\section{The blue-moon ensemble: unbiasing weight and constraint force}

\subsection{Definitions and result}

Consider $N$ classical particles with masses $m_i$, positions $\mathbf R_i$ and potential energy $V$, in canonical equilibrium at temperature $T$, with $\beta=1/k_BT$. The $n=3N$ mass-weighted coordinates $\sqrt{m_i}\,\mathbf R_i$ form a vector $q$. Its velocity is $v=\dot q$, and the kinetic energy is $|v|^2/2$. The symbol $\nabla$ denotes the gradient with respect to $q$, and $\nabla_i$ that with respect to $\mathbf R_i$. A collective variable $\xi(q)$, such as the C--C--C--C torsion angle of butane, has gradient $g=\nabla\xi$ and Hessian $H=\nabla\nabla\xi$. We define
\begin{equation}
Z=g\cdot g=\sum_i\frac{|\nabla_i\xi|^2}{m_i},\qquad
w=Z^{-1/2},\qquad
G=\frac{g\cdot Hg}{Z^2}=\frac{g\cdot\nabla Z}{2Z^2},
\label{eq:bm-def}
\end{equation}
where the last equality follows from $\nabla Z=2Hg$. The functions $V$ and $\xi$ are smooth, and $Z>0$ on the surfaces $\Sigma_s=\{q:\xi(q)=s\}$ for all $s$ in the interval considered.

The probability density of $\xi$ at the value $s$ is proportional to $Q(s)$, which defines the free-energy profile $F(s)$ up to an additive constant:
\begin{equation}
Q(s)=\int dq\,\delta(\xi-s)\,e^{-\beta V},\qquad F(s)=-k_BT\ln Q(s).
\label{eq:bm-Q}
\end{equation}
The conditional average of a function $O(q)$ of the positions is
\begin{equation}
\langle O\rangle_s=\frac{1}{Q(s)}\int dq\,\delta(\xi-s)\,O\,e^{-\beta V}.
\label{eq:bm-cond}
\end{equation}

The constrained system obeys
\begin{equation}
\ddot q=-\nabla V-\lambda g,\qquad \xi(q)=s,\qquad g\cdot v=0 .
\label{eq:bm-eom}
\end{equation}
The constraint force on particle $i$ is thus $-\lambda\nabla_i\xi$; the opposite convention reverses the sign of $\lambda$ in every formula below. The constrained average $\langle\cdot\rangle_c$ is taken with the canonical distribution
\begin{equation}
d\mu_c\propto e^{-\beta(|v|^2/2+V)}\,d\sigma\,dv_\parallel ,
\label{eq:bm-mu}
\end{equation}
where $d\sigma$ is the Euclidean surface element of $\Sigma_s$ in $q$-space and $dv_\parallel$ the Euclidean volume element of its tangent space. We write $\langle\cdot\rangle_{c,s}$ where the value of $s$ must be shown.

Three relations are to be proved. The unbiasing formula is
\begin{equation}
\langle O\rangle_s=\frac{\langle Z^{-1/2}O\rangle_c}{\langle Z^{-1/2}\rangle_c}.
\label{eq:bm-weight}
\end{equation}
The derivative of the profile is
\begin{equation}
\frac{dF}{ds}=\frac{\langle Z^{-1/2}(-\lambda+k_BT\,G)\rangle_c}{\langle Z^{-1/2}\rangle_c},
\label{eq:bm-force}
\end{equation}
and its integrated form, which does not contain $G$, is
\begin{equation}
F(s)-F(s_0)=-\int_{s_0}^{s}\langle\lambda\rangle_{c,s'}\,ds'
-k_BT\ln\frac{\langle Z^{-1/2}\rangle_{c,s}}{\langle Z^{-1/2}\rangle_{c,s_0}} .
\label{eq:bm-int}
\end{equation}

\subsection{First derivation: surface integrals in Cartesian space}

\paragraph{The weight.}
The surfaces $\Sigma_s$ and $\Sigma_{s+ds}$ are a normal distance $ds/|g|$ apart, so the volume element between them is $Z^{-1/2}d\sigma\,ds$. This is the coarea formula: for an integrable function $\psi(q)$,
\begin{equation}
I[\psi](s)\equiv\int dq\,\delta(\xi-s)\,\psi=\int_{\Sigma_s}d\sigma\,Z^{-1/2}\psi .
\label{eq:bm-coarea}
\end{equation}
The velocity integral in Eq.~\eqref{eq:bm-mu} equals $(2\pi k_BT)^{(n-1)/2}$ at every point of the surface. The constrained positions therefore have the distribution $e^{-\beta V}d\sigma/Q_c$, with
\begin{equation}
Q_c(s)=\int_{\Sigma_s}d\sigma\,e^{-\beta V}=I[Z^{1/2}e^{-\beta V}].
\label{eq:bm-Qc}
\end{equation}
Putting $\psi=Oe^{-\beta V}$ and $\psi=e^{-\beta V}$ in Eq.~\eqref{eq:bm-coarea} gives
\begin{equation}
Q\,\langle O\rangle_s=Q_c\langle wO\rangle_c,\qquad Q=Q_c\langle w\rangle_c .
\label{eq:bm-ratio}
\end{equation}
The quotient of these two equations is Eq.~\eqref{eq:bm-weight}.

\paragraph{Differentiation with respect to $s$.}
Let $\chi(s)$ be a smooth function that vanishes near the ends of the interval. Since $g\cdot\nabla\chi(\xi)=Z\chi'(\xi)$, the divergence theorem gives, when the boundary flux vanishes,
\begin{equation}
\int ds\,\chi'(s)\,I[\psi]=\int dq\,\frac{\psi g}{Z}\cdot\nabla\chi(\xi)
=-\int dq\,\chi(\xi)\,\nabla\cdot\frac{\psi g}{Z}.
\label{eq:bm-parts}
\end{equation}
The left side equals $-\int ds\,\chi\,dI[\psi]/ds$, and $\chi$ is arbitrary. Hence
\begin{equation}
\frac{d}{ds}I[\psi]=I\!\left[\nabla\cdot\frac{\psi g}{Z}\right],\qquad
\nabla\cdot\frac{g}{Z}=\frac{\operatorname{tr}H}{Z}-2G,
\label{eq:bm-lemma}
\end{equation}
where the second relation uses $\nabla\cdot g=\operatorname{tr}H$ and Eq.~\eqref{eq:bm-def}. For $\psi=e^{-\beta V}$ we obtain
\begin{equation}
\frac{dF}{ds}=\langle f\rangle_s,\qquad
f=\frac{g\cdot\nabla V}{Z}-k_BT\left(\frac{\operatorname{tr}H}{Z}-2G\right).
\label{eq:bm-local}
\end{equation}

\paragraph{The multiplier.}
The time derivative of $g\cdot v=0$ is $g\cdot\ddot q+v\cdot Hv=0$. Inserting Eq.~\eqref{eq:bm-eom} and solving for $\lambda$ gives
\begin{equation}
\lambda=\frac{v\cdot Hv-g\cdot\nabla V}{Z}.
\label{eq:bm-lambda}
\end{equation}
At fixed $q$ the velocity is Gaussian in the tangent space, with covariance $k_BT\,\Pi$, where $\Pi=1-gg^{\mathsf T}/Z$ is the projector onto that space. The mean of $v\cdot Hv$ is then $k_BT\operatorname{tr}(\Pi H)=k_BT(\operatorname{tr}H-ZG)$. With a bar for the velocity average at fixed $q$,
\begin{equation}
\bar\lambda=k_BT\left(\frac{\operatorname{tr}H}{Z}-G\right)-\frac{g\cdot\nabla V}{Z}.
\label{eq:bm-lbar}
\end{equation}
Comparison with Eq.~\eqref{eq:bm-local} shows that
\begin{equation}
f=-\bar\lambda+k_BT\,G .
\label{eq:bm-compare}
\end{equation}
Of the two units of $k_BT\,G$ in $f$, the velocity average of the multiplier supplies one, and the other must be added. Now apply Eq.~\eqref{eq:bm-weight} to $O=f$. Because $w$ does not depend on the velocity, $\langle w\bar\lambda\rangle_c=\langle w\lambda\rangle_c$, and Eq.~\eqref{eq:bm-force} follows.

\paragraph{The integrated form.}
Take $\psi=Z^{1/2}e^{-\beta V}$ in Eq.~\eqref{eq:bm-lemma}. The additional factor contributes $(g/Z)\cdot\nabla\ln Z^{1/2}=G$, so that
\begin{equation}
\nabla\cdot\frac{\psi g}{Z}
=\psi\left(\frac{\operatorname{tr}H}{Z}-G-\beta\,\frac{g\cdot\nabla V}{Z}\right)
=\beta\bar\lambda\,\psi .
\label{eq:bm-divc}
\end{equation}
By Eq.~\eqref{eq:bm-Qc}, $d\ln Q_c/ds=\beta\langle\lambda\rangle_c$. Equation~\eqref{eq:bm-ratio} gives $F=-k_BT\ln Q_c-k_BT\ln\langle w\rangle_c$, and integration of the derivative of the first term from $s_0$ to $s$ yields Eq.~\eqref{eq:bm-int}.

\subsection{Second derivation: Hamiltonian mechanics in adapted coordinates}

\paragraph{The metric.}
Complete $\xi$ by $n-1$ coordinates $u$ to a smooth, invertible parametrization $q(u,\xi)$, in which the range of $u$ is independent of $\xi$. With the Jacobian matrix $J=\partial q/\partial(u,\xi)$, the Lagrangian is
\begin{equation}
L=\tfrac12\dot u\cdot A\dot u+\dot\xi\,b\cdot\dot u+\tfrac12\gamma\dot\xi^2-V,\qquad
M=J^{\mathsf T}J=\begin{pmatrix}A&b\\ b^{\mathsf T}&\gamma\end{pmatrix}.
\label{eq:bm-L}
\end{equation}
The rows of $J^{-1}$ are the gradients of the new coordinates. The last column of $M^{-1}=J^{-1}(J^{-1})^{\mathsf T}$ therefore has the entries $g\cdot\nabla u^a$, followed by $Z$. Block inversion gives the same column as $(-A^{-1}b,\,1)$ divided by the Schur complement $\gamma-b\cdot A^{-1}b=\det M/\det A$. Equating the two expressions and using the chain rule, we find for any function $\psi$ of the positions
\begin{equation}
Z=\frac{\det A}{\det M},\qquad
\frac{g\cdot\nabla\psi}{Z}=\partial_\xi\psi-b\cdot A^{-1}\partial_u\psi .
\label{eq:bm-block}
\end{equation}

\paragraph{The weight.}
The generalized components of the constraint force $-\lambda g$ are zero along $u$ and $-\lambda$ along $\xi$. With $\xi=s$ and $\dot\xi=0$, the coordinates $u$ thus form a Hamiltonian system with momenta $p=A\dot u$ and a parameter $s$:
\begin{equation}
\mathcal H_s(u,p)=\tfrac12\,p\cdot A^{-1}p+V,\qquad
\Omega(s)=\int du\,dp\;e^{-\beta\mathcal H_s}.
\label{eq:bm-H}
\end{equation}
Its canonical distribution is that of Eq.~\eqref{eq:bm-mu}, because $d\sigma=\sqrt{\det A}\,du$ and $dv_\parallel=\sqrt{\det A}\,d\dot u$ have the product $du\,dp$. The Gaussian integral over $p$ gives $C\sqrt{\det A}$, with $C=(2\pi k_BT)^{(n-1)/2}$. The unconstrained volume element is instead $dq=\sqrt{\det M}\,du\,d\xi$, and Eq.~\eqref{eq:bm-block} states that $\sqrt{\det M}=w\sqrt{\det A}$. Hence
\begin{equation}
Q\,\langle O\rangle_s=\int du\,\sqrt{\det M}\;O\,e^{-\beta V}
=\frac1C\int du\,dp\;w\,O\,e^{-\beta\mathcal H_s}.
\label{eq:bm-phase}
\end{equation}
Division by the case $O=1$, which reads $Q=\Omega\langle w\rangle_c/C$, proves Eq.~\eqref{eq:bm-weight}.

\paragraph{The multiplier.}
On the constraint, the momentum conjugate to $\xi$ is $\eta=\partial L/\partial\dot\xi=b\cdot\dot u$. Lagrange's equation for $\xi$ becomes
\begin{equation}
\dot\eta=\tfrac12\dot u\cdot(\partial_sA)\dot u-\partial_sV-\lambda .
\label{eq:bm-EL}
\end{equation}
Since $\partial_sA^{-1}=-A^{-1}(\partial_sA)A^{-1}$, the first two terms on the right equal $-\partial_s\mathcal H_s$, taken at fixed $u$ and $p$. Therefore
\begin{equation}
-\lambda=\partial_s\mathcal H_s+\dot\eta .
\label{eq:bm-split}
\end{equation}
For a phase-space function $Y(u,p)$, Hamilton's equations give
\begin{equation}
\dot Y e^{-\beta\mathcal H_s}
=\partial_u\cdot\bigl(Ye^{-\beta\mathcal H_s}\partial_p\mathcal H_s\bigr)
-\partial_p\cdot\bigl(Ye^{-\beta\mathcal H_s}\partial_u\mathcal H_s\bigr).
\label{eq:bm-liouville}
\end{equation}
The right side is a divergence, so $\langle\dot Y\rangle_c=0$ when the boundary flux vanishes.

\paragraph{The integrated form.}
Choosing $Y=\eta$ removes the last term of Eq.~\eqref{eq:bm-split} from the average:
\begin{equation}
-k_BT\,\frac{d\ln\Omega}{ds}=\langle\partial_s\mathcal H_s\rangle_c=-\langle\lambda\rangle_c .
\label{eq:bm-dOmega}
\end{equation}
Integration over $s$, together with $Q=\Omega\langle w\rangle_c/C$, gives Eq.~\eqref{eq:bm-int}.

\paragraph{The weighted form.}
Differentiating Eq.~\eqref{eq:bm-phase} with $O=1$ under the integral sign gives
\begin{equation}
\langle w\rangle_c\,\frac{dF}{ds}=\langle w\,\partial_s\mathcal H_s\rangle_c-k_BT\langle\partial_sw\rangle_c .
\label{eq:bm-dQ}
\end{equation}
Now choose $Y=w\eta$, for which $\langle w\dot\eta\rangle_c=-\langle\eta\dot w\rangle_c$. Here $\eta\dot w=(b\cdot\dot u)(\dot u\cdot\partial_uw)$, and at fixed $u$ the velocities $\dot u$ have covariance $k_BTA^{-1}$. Equation~\eqref{eq:bm-split} then yields
\begin{equation}
\langle w\,\partial_s\mathcal H_s\rangle_c=-\langle w\lambda\rangle_c+k_BT\langle b\cdot A^{-1}\partial_uw\rangle_c .
\label{eq:bm-cross}
\end{equation}
Inserted in Eq.~\eqref{eq:bm-dQ}, the two derivatives of $w$ combine into the operator of Eq.~\eqref{eq:bm-block}:
\begin{equation}
\langle w\rangle_c\,\frac{dF}{ds}=-\langle w\lambda\rangle_c-k_BT\left\langle\frac{g\cdot\nabla w}{Z}\right\rangle_c .
\label{eq:bm-last}
\end{equation}
Finally, $\nabla w=-w\nabla Z/2Z$ implies $g\cdot\nabla w/Z=-wG$, which proves Eq.~\eqref{eq:bm-force}.

\subsection{What each route assumes}

\paragraph{Common premises.}
Both routes use classical canonical statistics, constant masses, smooth $V$ and $\xi$, a nonvanishing gradient $g$, and convergent integrals. There is a single holonomic constraint, fixed in time, whose force is directed along $g$. The observable $O$ is a function of the positions. All averages are ensemble averages; replacing them by time averages adds the premise that the trajectory samples Eq.~\eqref{eq:bm-mu}. A thermostat force tangent to $\Sigma_s$ has zero scalar product with $g$ and leaves Eq.~\eqref{eq:bm-lambda} unchanged.

\paragraph{The Cartesian route.}
This route needs no coordinates on $\Sigma_s$. It requires that the fields $e^{-\beta V}g/Z$ and $e^{-\beta V}g/Z^{1/2}$ carry no flux through the boundary of configuration space. It uses the equation of motion at a single instant and makes no appeal to the stationarity of the distribution. The velocities enter through their second moments, so any velocity distribution with $\overline{vv^{\mathsf T}}=k_BT\,\Pi$ gives the same result. If the positions are canonical at $T$ while these moments are $k_BT'\Pi$, Eq.~\eqref{eq:bm-lambda} shows that the right side of Eq.~\eqref{eq:bm-force} is shifted by $-k_B(T'-T)\langle\operatorname{tr}(\Pi H)/Z\rangle_s$.

\paragraph{The Hamiltonian route.}
This route requires that the region swept by the surfaces be the product of a fixed manifold and an interval of $s$. Several charts may cover that manifold, provided that the changes of chart do not involve $\xi$. It further requires differentiability under the integral sign, and it uses the invariance of the full phase-space distribution under the constrained motion, with no boundary flux in Eq.~\eqref{eq:bm-liouville} for $Y=\eta$ and $Y=w\eta$. It needs neither the coarea formula nor the explicit multiplier of Eq.~\eqref{eq:bm-lambda}. The two terms of Eq.~\eqref{eq:bm-split} depend on the choice of $u$, but the results do not, since $\lambda$, $w$ and $G$ are defined without it.

\subsection{The torsion of a model butane}

Represent butane by a chain of four sites in a periodic box, with end masses $m_E=15$~amu and middle masses $m_M=14$~amu. Let $\xi=\phi$ be the torsion angle in radians, with $\phi=0$ for cis and $\phi=\pi$ for trans. We assume $V=V_b+U(\phi)$, where $V_b$ depends on the bond lengths $r_1,r_2,r_3$ and the bond angles $\theta_1,\theta_2$. The factor $e^{-\beta V_b}$ is assumed to fall smoothly to zero at the edges of a bounded range that excludes zero lengths and collinear bonds, so that $\phi$ is smooth and the boundary fluxes vanish. These five variables, the position of site 2 and the orientation of the molecule serve as $u$. The volume element contains $r_1^2r_2^2r_3^2\sin\theta_1\sin\theta_2$ and is independent of $\phi$. Hence $F(\phi)=U(\phi)$ up to a constant.

Place site 2 at the origin, site 3 at $(0,0,r_2)$, site 1 at $(\rho_1,0,\alpha_1r_2)$ and site 4 at $(\rho_4\cos\phi,\rho_4\sin\phi,(1-\alpha_4)r_2)$. The gradients $\mathbf t_i=\nabla_i\phi$ of the end sites follow by turning each about the $z$ axis. Those of the middle sites have no $z$ component and are fixed by $\sum_i\mathbf t_i=0$ and $\sum_i\mathbf R_i\times\mathbf t_i=0$, which express invariance under translation and rotation:
\begin{equation}
\begin{aligned}
\mathbf t_1&=(0,-1,0)/\rho_1, & \mathbf t_2&=-(1-\alpha_1)\mathbf t_1-\alpha_4\mathbf t_4,\\
\mathbf t_4&=(-\sin\phi,\cos\phi,0)/\rho_4, & \mathbf t_3&=-\alpha_1\mathbf t_1-(1-\alpha_4)\mathbf t_4 .
\end{aligned}
\label{eq:bm-grad}
\end{equation}
Since $\mathbf t_1\neq0$, the premise $Z>0$ holds. For $\rho_1=\rho_4=\rho$ and $\alpha_1=\alpha_4=\alpha$,
\begin{equation}
Z=\frac{2}{\rho^2}\left[\frac1{m_E}+\frac{1-2\alpha(1-\alpha)(1+\cos\phi)}{m_M}\right].
\label{eq:bm-Zsym}
\end{equation}
The operator $g\cdot\nabla$ is the rate of change when each site moves with velocity $\mathbf t_i/m_i$. This motion shifts and tilts the central bond, and at both ends of the chain it gives
\begin{equation}
g\cdot\nabla\rho=-\frac{2\alpha(1-\alpha)\sin\phi}{m_M\rho},\qquad
g\cdot\nabla\alpha=\frac{(1-2\alpha)\sin\phi}{m_Mr_2^2},
\label{eq:bm-rates}
\end{equation}
while $g\cdot\nabla\phi=Z$.

Now let $V_b$ become stiff after the averages are taken, so that the bond variables concentrate at an assumed geometry with equal lengths $l$ and $\cos\theta_1=\cos\theta_2=-1/3$. Then $\alpha=-1/3$ and $\rho^2=8l^2/9$. Equations~\eqref{eq:bm-def}, \eqref{eq:bm-Zsym} and \eqref{eq:bm-rates} give
\begin{equation}
Z=\frac{2(\kappa+\cos\phi)}{m_Ml^2},\qquad
G=-\frac{\sin\phi}{\kappa+\cos\phi}-\frac{25}{16}\,\frac{(1+\cos\phi)\sin\phi}{(\kappa+\cos\phi)^2},
\label{eq:bm-ZG}
\end{equation}
with $\kappa=(17+9m_M/m_E)/8=3.175$. In this limit $\langle w\rangle_c$ and $\langle G\rangle_s$ tend to the values of $w$ and $G$ at that geometry. With $F'=U'$, Eqs.~\eqref{eq:bm-int} and \eqref{eq:bm-force} become
\begin{equation}
-\langle\lambda\rangle_c-U'=\frac{k_BT}{2}\,\frac{\sin\phi}{\kappa+\cos\phi},\qquad
-\frac{\langle w\lambda\rangle_c}{\langle w\rangle_c}-U'=-k_BT\,G .
\label{eq:bm-offsets}
\end{equation}
Both offsets are independent of $U$ and $l$. At $T=300$~K the model gives the following values, with the offsets in kJ\,mol$^{-1}$\,rad$^{-1}$.
\begin{center}
\begin{tabular}{cccc}
\hline
$\phi$ & $w(\phi)/w(\pi)$ & $-\langle\lambda\rangle_c-U'$ & $-\langle w\lambda\rangle_c/\langle w\rangle_c-U'$\\
\hline
$\pi/3$ & 0.769 & 0.294 & 0.963\\
$\pi/2$ & 0.828 & 0.393 & 1.172\\
$2\pi/3$ & 0.902 & 0.404 & 1.043\\
\hline
\end{tabular}
\end{center}
The two offsets differ, so the covariance of $w$ and $\lambda$ stays finite although $w$ becomes sharply distributed. The weight therefore cannot be cancelled from Eq.~\eqref{eq:bm-force} in the stiff limit.

Equation~\eqref{eq:bm-offsets} extends this comparison to all angles from cis to trans, and the figure shows both offsets and their difference, $-\mathrm{cov}(w,\lambda)/\langle w\rangle_c$, for $T=300$~K and $\kappa=3.175$. The offsets vanish at the two planar conformations and are positive in between, where the weighted one is always the larger. Weighting the multiplier without adding the term $k_BT\,G$ thus moves the estimate further from $F'=U'$ in this model.

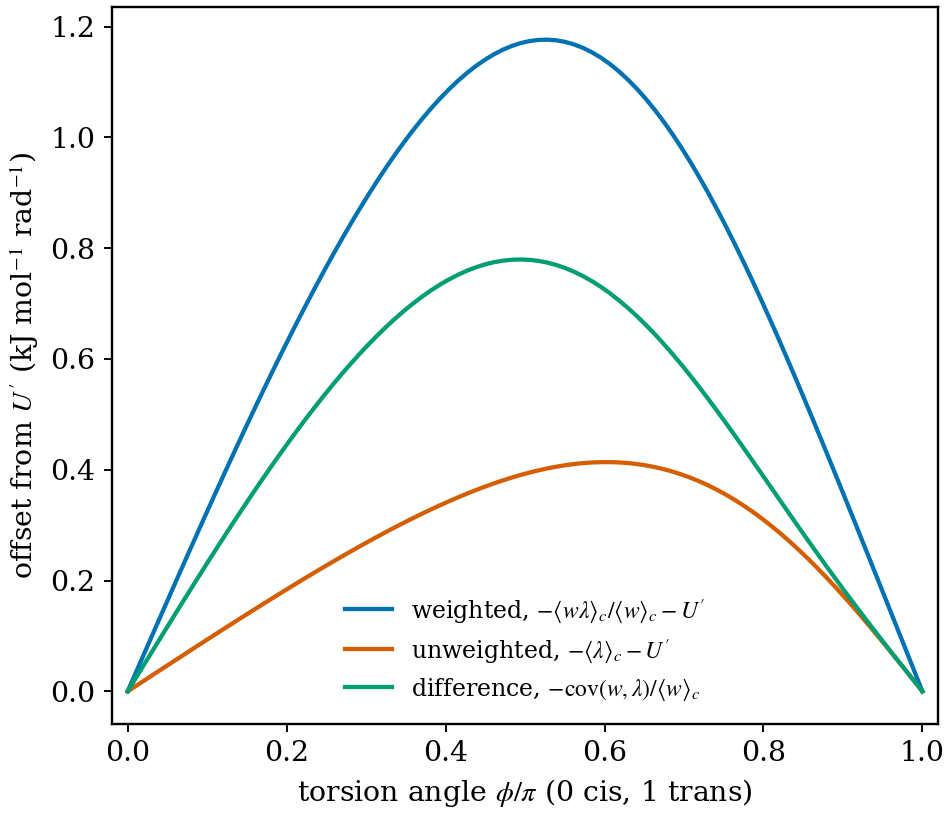

Integration of the first offset from trans to cis shows that the unweighted multiplier, used without the logarithmic term of Eq.~\eqref{eq:bm-int}, underestimates $F(0)-F(\pi)$ by
\begin{equation}
\Delta=\frac{k_BT}{2}\ln\frac{\kappa+1}{\kappa-1}.
\label{eq:bm-Delta}
\end{equation}
For the model this is $0.326\,k_BT$, or 0.813~kJ\,mol$^{-1}$. The logarithmic term, $-k_BT\ln[w(0)/w(\pi)]$, equals $\Delta$ by Eq.~\eqref{eq:bm-ZG} and restores $F(0)-F(\pi)=U(0)-U(\pi)$.